\section*{Light holes in a Si(001) film under weak tension: how masses and levels respond}

When the hole bands of a (001) film are decoupled, the hole that is light along the film normal is the heavier one in the plane. We start from a film in which tension makes the light hole the lowest level. What happens to the level splitting and the masses if we double the tension, halve the thickness, reverse the strain, raise the Luttinger parameter $\gamma_2$, or restore the coupling between the bands?

\subsection*{Model and conventions}

The axes $x,y,z$ are the cube axes, with $z$ normal to the film. Hole energies are counted positive into the valence band, so the lowest level fills first. We keep the $J=3/2$ quartet and omit the split-off band. Without shear strain, the Luttinger and Bir--Pikus Hamiltonian is
\begin{equation}\label{eq:H}
\begin{split}
H={}&\frac{\hbar^2}{2m_0}\Big[\big(\gamma_1+\tfrac52\gamma_2\big)k^2-2\gamma_2\sum_i k_i^2J_i^2-2\gamma_3\sum_{i<j}k_ik_j(J_iJ_j+J_jJ_i)\Big]\\
&+b\sum_i\varepsilon_{ii}\big(J_i^2-\tfrac54\big).
\end{split}
\end{equation}
Here $m_0$ is the free-electron mass, the $J_i$ are dimensionless spin-$3/2$ matrices, and $b<0$ is a deformation potential. We take $\gamma_1>2\gamma_2>0$. The hydrostatic strain term shifts all four states equally and is dropped.

The film has a flat potential between infinite walls at $z=0$ and $z=L$. Its in-plane strain is $\varepsilon_{xx}=\varepsilon_{yy}=\varepsilon$, positive for tension. Zero normal stress gives $\varepsilon_{zz}=-2(C_{12}/C_{11})\varepsilon$. Since $\sum_iJ_i^2=15/4$, the strain term becomes $Q(J_z^2-5/4)$, with
\begin{equation}\label{eq:Q}
Q=b(\varepsilon_{zz}-\varepsilon)=|b|\Big(1+\frac{2C_{12}}{C_{11}}\Big)\varepsilon .
\end{equation}

\subsection*{The mass reversal}

``Decoupled'' means that we drop the off-diagonal elements of $H$ in the eigenbasis of $J_z$. In a state with $J_z=\mu$, both $J_x^2$ and $J_y^2$ have the expectation value $(15/4-\mu^2)/2$, and the $\gamma_3$ term has none. With $s=\mu^2-5/4$ and $k_\parallel^2=k_x^2+k_y^2$, the diagonal elements are
\begin{equation}
H_{\mu\mu}=\frac{\hbar^2}{2m_0}\big[(\gamma_1-2s\gamma_2)k_z^2+(\gamma_1+s\gamma_2)k_\parallel^2\big]+sQ .
\end{equation}
Heavy holes (H) have $\mu=\pm3/2$ and $s=1$. Light holes (L) have $\mu=\pm1/2$ and $s=-1$. Hence
\begin{equation}\label{eq:m}
\begin{aligned}
\frac{m_0}{m_z^{\rm H}}&=\gamma_1-2\gamma_2, &\qquad \frac{m_0}{m_\parallel^{\rm H}}&=\gamma_1+\gamma_2,\\
\frac{m_0}{m_z^{\rm L}}&=\gamma_1+2\gamma_2, &\qquad \frac{m_0}{m_\parallel^{\rm L}}&=\gamma_1-\gamma_2 .
\end{aligned}
\end{equation}
Thus $m_z^{\rm L}<m_z^{\rm H}$, but $m_\parallel^{\rm L}>m_\parallel^{\rm H}$.

The walls select the envelopes $\sqrt{2/L}\,\sin(n\pi z/L)$. With $E_c=\hbar^2\pi^2/(2m_0L^2)$, the subband edges lie at $(\gamma_1-2s\gamma_2)n^2E_c+sQ$. The splitting of the two $n=1$ levels is
\begin{equation}\label{eq:D}
\Delta=E_{\rm H1}-E_{\rm L1}=2Q-4\gamma_2E_c .
\end{equation}
Tension favours the light hole and confinement favours the heavy hole. The light hole is lowest when $\Delta>0$.

For noninteracting holes at zero temperature in one twofold degenerate subband, the sheet density is $p=k_F^2/(2\pi)$, where $k_F$ is the Fermi wave number. The Fermi energy above the subband edge is then
\begin{equation}\label{eq:EF}
E_F=\frac{\pi\hbar^2p}{m_\parallel}.
\end{equation}

\subsection*{The reference film}

We take $L=20$ nm, $\varepsilon=0.1\,\%$ and $p=5 \times 10^{10}\ \mathrm{cm^{-2}}$. The silicon elastic constants $C_{11}=165.64$ GPa and $C_{12}=63.94$ GPa are compiled values (Oses 2018), used unchanged at zero temperature. The parameters $\gamma_1=4$, $\gamma_2=0.4$, $\gamma_3=1.5$ and $b=-2$ eV are assumed, so all results below belong to this model film.

These inputs give $E_c=0.940$ meV, $Q=3.54$ meV and $\Delta=5.58$ meV. We call the strain weak when $|Q|$ is below the spin--orbit splitting, 0.044 eV (compiled value at 300 K, Ioffe Institute NSM archive). Every case below meets this condition. Each change starts from the reference film and keeps $p$ fixed.

\subsection*{1. Double the tension}

\textbf{Reasoning.} The strain term lowers the light level and raises the heavy level by equal amounts, so $\Delta$ grows by another $2Q$. This term contains no wave vector, so the masses and $E_F$ do not move.

\textbf{Calculation.} Equation~\eqref{eq:D} gives $\Delta=12.7$ meV, an increase of 7.09 meV. The in-plane mass stays at $0.278\,m_0$.

\subsection*{2. Halve the thickness}

\textbf{Reasoning.} Halving $L$ multiplies $E_c$ by four. The light hole has the smaller $m_z$, so its level rises more, and $\Delta$ falls by $12\gamma_2E_c$, with $E_c$ taken at the reference thickness. Equation~\eqref{eq:m} does not contain $L$, so the lowest level keeps its masses unless the levels cross.

\textbf{Calculation.} The light level rises by 13.5 meV and the heavy level by 9.02 meV, leaving $\Delta=1.07$ meV. Setting $\Delta=0$ gives the crossing thickness
\begin{equation}
L_c=\pi\hbar\sqrt{\frac{\gamma_2}{m_0Q}}=9.21\ \mathrm{nm}.
\end{equation}
This is less than $L/2$, so the light hole remains lowest.

\subsection*{3. Reverse the strain}

\textbf{Reasoning.} Under compression both terms of Eq.~\eqref{eq:D} are negative, and the holes move to the heavy subband. Because of the mass reversal, their in-plane mass \emph{falls}, by the factor $(\gamma_1-\gamma_2)/(\gamma_1+\gamma_2)$. By Eq.~\eqref{eq:EF}, $E_F$ rises by the inverse factor.

\textbf{Calculation.} By Eqs.~\eqref{eq:Q} and \eqref{eq:D}, the levels cross while the film is still in tension, at
\begin{equation}
\varepsilon_c=\frac{2\gamma_2E_c}{|b|(1+2C_{12}/C_{11})}=0.0212\,\%.
\end{equation}
At $\varepsilon=-0.1\,\%$ the splitting is $-8.59$ meV. The in-plane mass of the occupied subband has fallen by 18.2\,\%, and $E_F$ has risen by 22.2\,\%.

\subsection*{4. Raise $\gamma_2$ by half}

\textbf{Reasoning.} Equation~\eqref{eq:m} implies $m_0/m_z+2m_0/m_\parallel=3\gamma_1$ for each band. At fixed $\gamma_1$ the two masses therefore move in opposite directions. An increase $\delta$ in $\gamma_2$ adds $2\delta$ to $m_0/m_z^{\rm L}$ and subtracts $\delta$ from $m_0/m_\parallel^{\rm L}$. The light hole becomes lighter along $z$ and heavier in the plane, and $\Delta$ falls by $4\delta E_c$.

\textbf{Calculation.} For $\delta=\gamma_2/2$, the mass $m_z^{\rm L}$ falls by 7.69\,\% and $m_\parallel^{\rm L}$ rises by 5.88\,\%. The splitting falls by 0.752 meV.

The table collects the decoupled results for the lowest subband. In each row $E_F$ lies below the next subband edge, as Eq.~\eqref{eq:EF} requires.

\begin{center}
\begin{tabular}{lccccc}
\hline
Case & Lowest & $\Delta$ (meV) & $m_z/m_0$ & $m_\parallel/m_0$ & $E_F$ (meV)\\
\hline
Reference & L & $5.58$ & 0.208 & 0.278 & 0.431\\
$\varepsilon\to2\varepsilon$ & L & $12.7$ & 0.208 & 0.278 & 0.431\\
$L\to L/2$ & L & $1.07$ & 0.208 & 0.278 & 0.431\\
$\varepsilon\to-\varepsilon$ & H & $-8.59$ & 0.312 & 0.227 & 0.527\\
$\gamma_2\to3\gamma_2/2$ & L & $4.83$ & 0.192 & 0.294 & 0.407\\
\hline
\end{tabular}
\end{center}

\subsection*{5. Restore the coupling}

\textbf{Reasoning.} The off-diagonal elements of Eq.~\eqref{eq:H} vanish at $k_\parallel=0$, so $\Delta$ is unchanged. Those linking values of $\mu$ that differ by two are quadratic in $k_\parallel$ and enter the energy at order $k_\parallel^4$. The element
\begin{equation}
H_{3/2,1/2}=-\frac{\hbar^2}{2m_0}\,2\sqrt3\,\gamma_3k_z(k_x-ik_y)
\end{equation}
and its partner for negative $\mu$ are linear in $k_\parallel$. Through $k_z=-i\,\partial_z$ they connect the lowest light level to the heavy levels of even $n$. For $\Delta>0$ these all lie higher and push the light subband down in proportion to $k_\parallel^2$. Its in-plane mass must rise. We expect $m_0/m_\parallel^{\rm L}$ to drop by an amount of order $12\gamma_3^2E_c/(E_{\rm H2}-E_{\rm L1})$.

\textbf{Calculation.} For even $n$ the sine envelopes give $|\langle n|k_z|1\rangle|^2=(\pi/L)^2w_n$, where $w_n=16n^2/[\pi^2(n^2-1)^2]$. Second-order perturbation theory gives the band-edge mass
\begin{equation}\label{eq:lam}
\frac{m_0}{m_\parallel^{\rm L}}=\gamma_1-\gamma_2-\lambda,\qquad
\lambda=12\gamma_3^2\sum_{n=2,4,\dots}\frac{w_nE_c}{\Delta+(\gamma_1-2\gamma_2)(n^2-1)E_c}.
\end{equation}
The weights $w_n$ sum to one and $n=2$ has the smallest denominator, so the estimate above is an upper bound:
\begin{equation}\label{eq:bound}
0<\lambda<\frac{12\gamma_3^2E_c}{\Delta+3(\gamma_1-2\gamma_2)E_c}.
\end{equation}
For the reference film the bound is 1.74 and the sum gives $\lambda=1.33$. The in-plane mass rises from $0.278\,m_0$ to $0.440\,m_0$. Here $\lambda$ exceeds $2\gamma_2$, the difference in $m_0/m_\parallel$ between the two decoupled bands.

With the coupling present, tension does act on the mass, because it enlarges every denominator in Eq.~\eqref{eq:lam}. Doubling the tension now lowers the mass to $0.372\,m_0$. By Eq.~\eqref{eq:bound}, $\lambda$ tends to zero as $\Delta/E_c\to\infty$. Within the four-band model, the decoupled light-hole mass of Eq.~\eqref{eq:m} is therefore the limit of a thick film at fixed tension.

The coupled mass falls steadily with tension toward the decoupled value of $0.278\,m_0$, which does not depend on strain. The figure shows both against $\varepsilon$, together with the upper bound on the mass that follows from Eq.~\eqref{eq:bound}, for $L=20$ nm, $\gamma_1=4$, $\gamma_2=0.4$ and $\gamma_3=1.5$. Over the whole range the light hole is lowest and the strain is weak; the coupling matters most at the smallest tensions, near the level crossing at $\varepsilon_c=0.0212\,\%$.

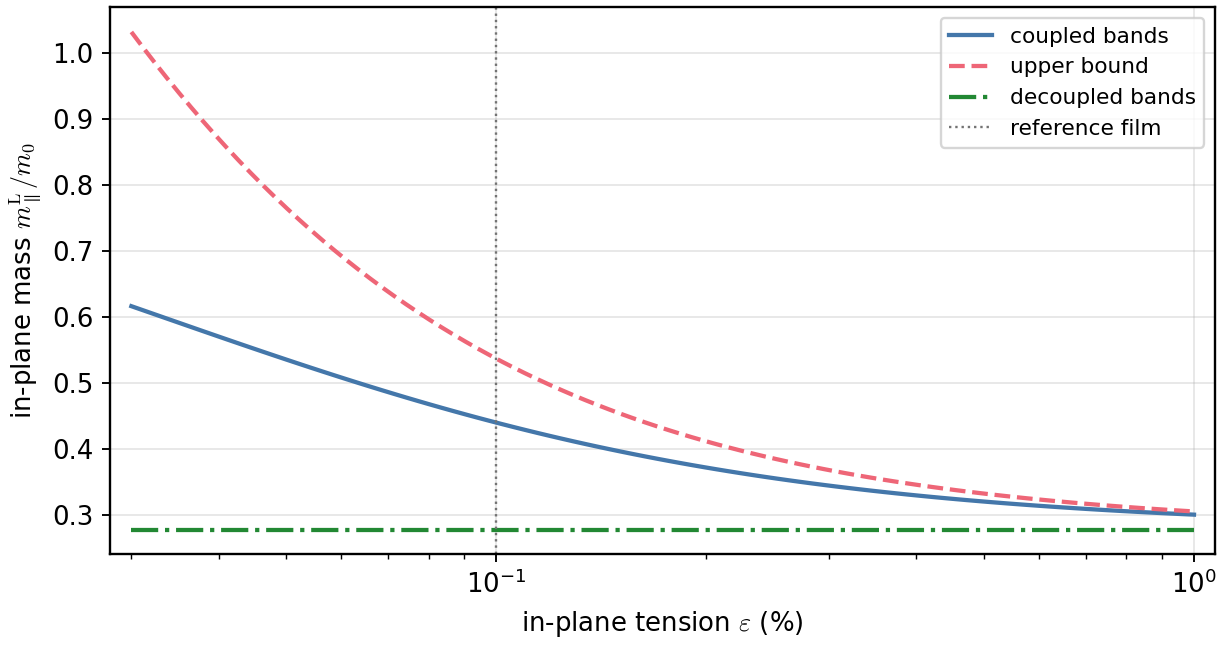

